**Appendix: Decay of actuator ripple into a template**

**A.1 Result and conventions**

Actuators at spacing s press on the straight edge of an imprint template. The template is modelled as a homogeneous, isotropic, linearly elastic plate of constant thickness. The x axis runs along the edge, with x = 0 at an actuator, and y is the depth measured inward from the edge. Tension is positive, so a pressure p on the edge means σ_yy = −p at y = 0. The fundamental ripple of the pressure is

p(x) = q cos(kx), k = 2π/s.

It is the periodic part added to the mean pressure, so its sign alternates although the total pressure may be compressive everywhere. The edge is frictionless: τ_xy = 0 at y = 0. The plate is large enough to be treated as the half-plane y ≥ 0, and the ripple stress vanishes at great depth. The result is

σ_yy(x, y) = −q (1 + ky) exp(−ky) cos(kx).   (1)

The amplitude of the normal stress therefore falls from q at the edge to q R(ky), where R(z) = (1 + z) exp(−z).

Both derivations use generalised plane stress: the stresses are averages over the thickness, the load is symmetric about the midplane, and the average σ_zz is set to zero. Without body forces, equilibrium reads

∂σ_xx/∂x + ∂τ_xy/∂y = 0, ∂τ_xy/∂x + ∂σ_yy/∂y = 0.   (2)

Strains derived from a displacement satisfy ∂²ε_xx/∂y² + ∂²ε_yy/∂x² = ∂²γ_xy/∂x∂y. Hooke's law, with Young's modulus E and Poisson's ratio ν, gives

E ε_xx = σ_xx − ν σ_yy, E ε_yy = σ_yy − ν σ_xx, E γ_xy = 2(1 + ν) τ_xy.

Equations (2) give 2 ∂²τ_xy/∂x∂y = −∂²σ_xx/∂x² − ∂²σ_yy/∂y². On inserting this and Hooke's law into the strain condition, the terms in ν cancel, leaving

∇²(σ_xx + σ_yy) = 0.   (3)

**A.2 First derivation: one Fourier mode of the stress function**

Equations (2) are satisfied identically by a stress function φ with

σ_xx = ∂²φ/∂y², σ_yy = ∂²φ/∂x², τ_xy = −∂²φ/∂x∂y.

Equation (3) then becomes the biharmonic equation ∇²∇²φ = 0. The equations are linear and their coefficients do not depend on x, so each wavenumber responds to its own part of the load. The load has the single wavenumber k and is even in x. Hence

φ = F(y) cos(kx), (d²/dy² − k²)² F = 0.

The characteristic roots are k and −k, each double, so

F = (A + By) exp(−ky) + (C + Dy) exp(ky).

Stress that vanishes at great depth requires C = D = 0. Two constants remain for the two edge conditions.

The shear stress is τ_xy = k F′(y) sin(kx), with F′ = (B − kA − kBy) exp(−ky). The frictionless edge demands F′(0) = 0, so B = kA. The normal stress is σ_yy = −k² F(y) cos(kx). At the edge it must equal −q cos(kx), so A = q/k². Therefore

φ = (q/k²)(1 + ky) exp(−ky) cos(kx).

Differentiation gives the whole stress field:

σ_yy = −q (1 + ky) exp(−ky) cos(kx),
σ_xx = −q (1 − ky) exp(−ky) cos(kx),
τ_xy = −q ky exp(−ky) sin(kx).   (4)

The first line is equation (1). The term ky in its bracket comes from the double root, and its coefficient is fixed by the absence of edge shear.

**A.3 Second derivation: superposition of point forces**

This route starts from a single concentrated force and uses no stress function or Fourier mode. Let a force P per unit thickness push inward at the origin. Let r be the distance from the origin and θ the angle from the inward normal, so that y = r cos θ and x = r sin θ.

Try a purely radial stress, with σ_θθ = τ_rθ = 0. The edge θ = ±π/2 is then free of traction away from the force. Angular equilibrium is satisfied identically, while radial equilibrium reads

∂σ_rr/∂r + σ_rr/r = 0, hence σ_rr = g(θ)/r.

The sum of the normal stresses is σ_rr, so equation (3) requires

∇²(g/r) = (g″ + g)/r³ = 0.

The solution symmetric about the inward normal is g = −C cos θ. The constant C, unrelated to the one in A.2, follows from the balance of forces on a half-disc of radius r around the load. The surrounding plate exerts on its arc the inward-normal force

∫ σ_rr cos θ r dθ = −C ∫ cos²θ dθ = −πC/2,

with θ running from −π/2 to π/2. This force and P must add to zero, so C = 2P/π and

σ_rr = −(2P/π) cos θ / r.

Projection onto the y direction gives σ_yy = σ_rr cos²θ, or

σ_yy = −(2P/π) y³/(x² + y²)².   (5)

The distributed pressure is a row of forces p(x′) dx′. Adding their fields, with t = x′ − x, gives

σ_yy(x, y) = −(2q y³/π) ∫ cos(kx + kt)/(t² + y²)² dt,

where t runs from −∞ to ∞. Expand cos(kx + kt) = cos(kx) cos(kt) − sin(kx) sin(kt). The second term is odd in t and integrates to zero. What remains is cos(kx) times an integral that follows from

J(a) = ∫ cos(kt)/(t² + a²) dt = π exp(−ka)/a, a > 0.

This value is the real part of the contour integral of exp(ikt)/(t² + a²), closed in the upper half-plane around the pole t = ia. Differentiation under the integral sign is allowed for a > 0, because the differentiated integrand is bounded by an integrable function near any such a. It gives

∫ cos(kt)/(t² + a²)² dt = −(1/2a) dJ/da = π (1 + ka) exp(−ka)/(2a³).

With a = y, the factor 2y³/π cancels π/(2y³), and

σ_yy(x, y) = −q (1 + ky) exp(−ky) cos(kx).

This is again equation (1). At k = 0 the same integral gives R = 1: the mean pressure is transmitted to every depth of the half-plane, whereas the ripple decays.

**A.4 Margin between actuators and pattern**

The actuators stand every 40 mm and the pattern begins 40 mm inside the edge. Then ky = 2π dep/s with dep the pattern depth, which here equals 2π, and

R = (1 + 2π) exp(−2π) = 0.0136.

The normal-stress ripple at the pattern boundary is thus 1.36 percent of its edge amplitude. The factor exp(−ky) by itself would give 0.187 percent; the bracket raises this by the factor 1 + 2π = 7.28.

Since dR/dz = −z exp(−z), R falls steadily from 1 to 0 for z > 0. Each tolerated fraction f between 0 and 1 therefore defines one least margin,

y_f = s z_f/(2π), (1 + z_f) exp(−z_f) = f.

For a required f = 0.01, the margin is 42.3 mm, more than the depth available. At fixed f the margin is proportional to the actuator spacing. Halving the spacing at the present pattern depth lowers R to 4.73 × 10⁻⁵.

The least margin y_f is the depth at which R has fallen to the tolerated fraction f, and the figure shows this by plotting R and the factor exp(−ky) alone against depth, for the actuator spacing s = 40 mm. R reaches f = 0.01 slightly beyond the pattern boundary, whereas the exponential alone would reach it well before the boundary.

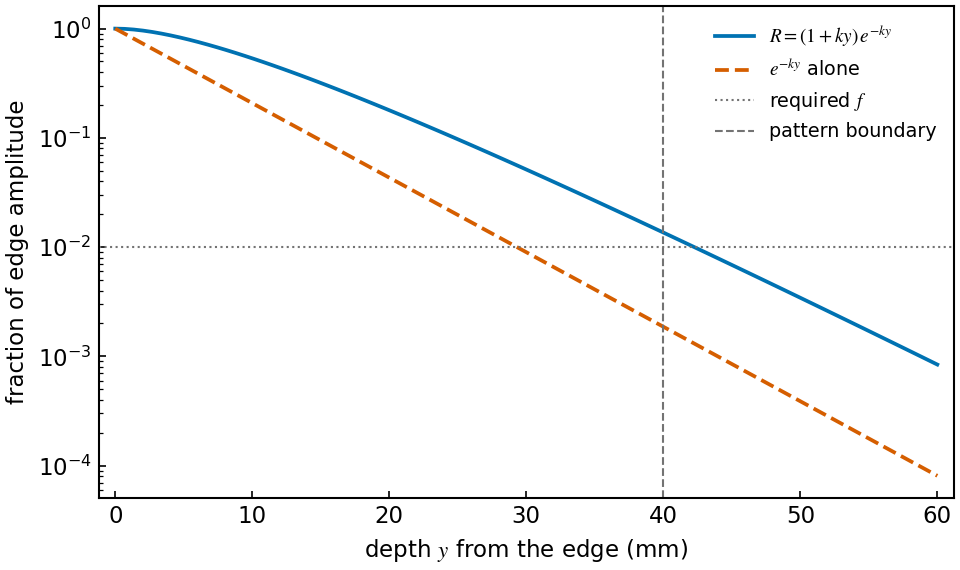

The amplitude q can be tied to the actuator force. Equal point actuators, each exerting P per unit thickness, produce the periodic load

p(x) = (P/s) [1 + 2 Σ cos(nkx)], n = 1, 2, 3, …

Its fundamental amplitude is q = 2P/s. Equation (1) applies to each harmonic with k replaced by nk, so below an actuator

−σ_yy(0, y) = (P/s) [1 + 2 Σ R(nky)].

Adding the point-force fields of equation (5) directly gives the same stress as

−σ_yy(0, y) = (2P/π) Σ y³/(m²s² + y²)², with m running over all integers.

At the pattern boundary both sums give 1.0273 times the mean pressure P/s. The second harmonic contributes 0.348 percent of what the fundamental contributes there.

A tolerance on pattern placement requires displacements in place of stresses. Integrating Hooke's law with the field (4), and setting the rigid motion so that displacement vanishes at great depth, gives

u_x = −(q/Ek) [(1 − ν) − (1 + ν)ky] exp(−ky) sin(kx),
u_y = (q/Ek) [2 + (1 + ν)ky] exp(−ky) cos(kx).   (6)

Relative to its edge value, the amplitude of u_y is [1 + (1 + ν)ky/2] exp(−ky). This differs from R when ν < 1, so a stress tolerance and a placement tolerance of the same fraction lead to different margins.

For a model template with assumed E = 70 GPa, assumed ν = 0.2 and an assumed ripple amplitude q = 1 MPa, the displacement amplitudes at the pattern boundary are 1.62 nm normal to the edge and 1.14 nm along it. These lengths belong to the model parameters. The stress fraction R contains neither E nor ν.

**A.5 What each route assumes**

Both routes assume small strains, linear isotropic elasticity, uniform thickness, generalised plane stress and no body forces. Both place a straight, frictionless edge on a half-plane and specify the pressure on it. The other edges, recesses and holes are absent from this geometry. Elastic constants drop out of the stress because the boundary conditions prescribe tractions and equation (3) contains no constants.

The Fourier route further assumes that the load is periodic along the whole edge and that its stress vanishes at great depth. The second condition removes the growing exponentials. The route then satisfies the pressure and shear conditions directly at y = 0, and it delivers all three stress components together.

The point-force route assumes that a concentrated load has a purely radial field, a trial form justified by its satisfying equilibrium, compatibility, the traction-free edge and the force balance. It further assumes that the fields of separate forces may be added, which linearity permits, and that the resulting integral converges. For a bounded pressure and y > 0 it does, since the kernel in equation (5) falls as the inverse fourth power of distance along the edge. Periodicity enters this route through the chosen pressure q cos(kx), and is not needed for the superposition itself.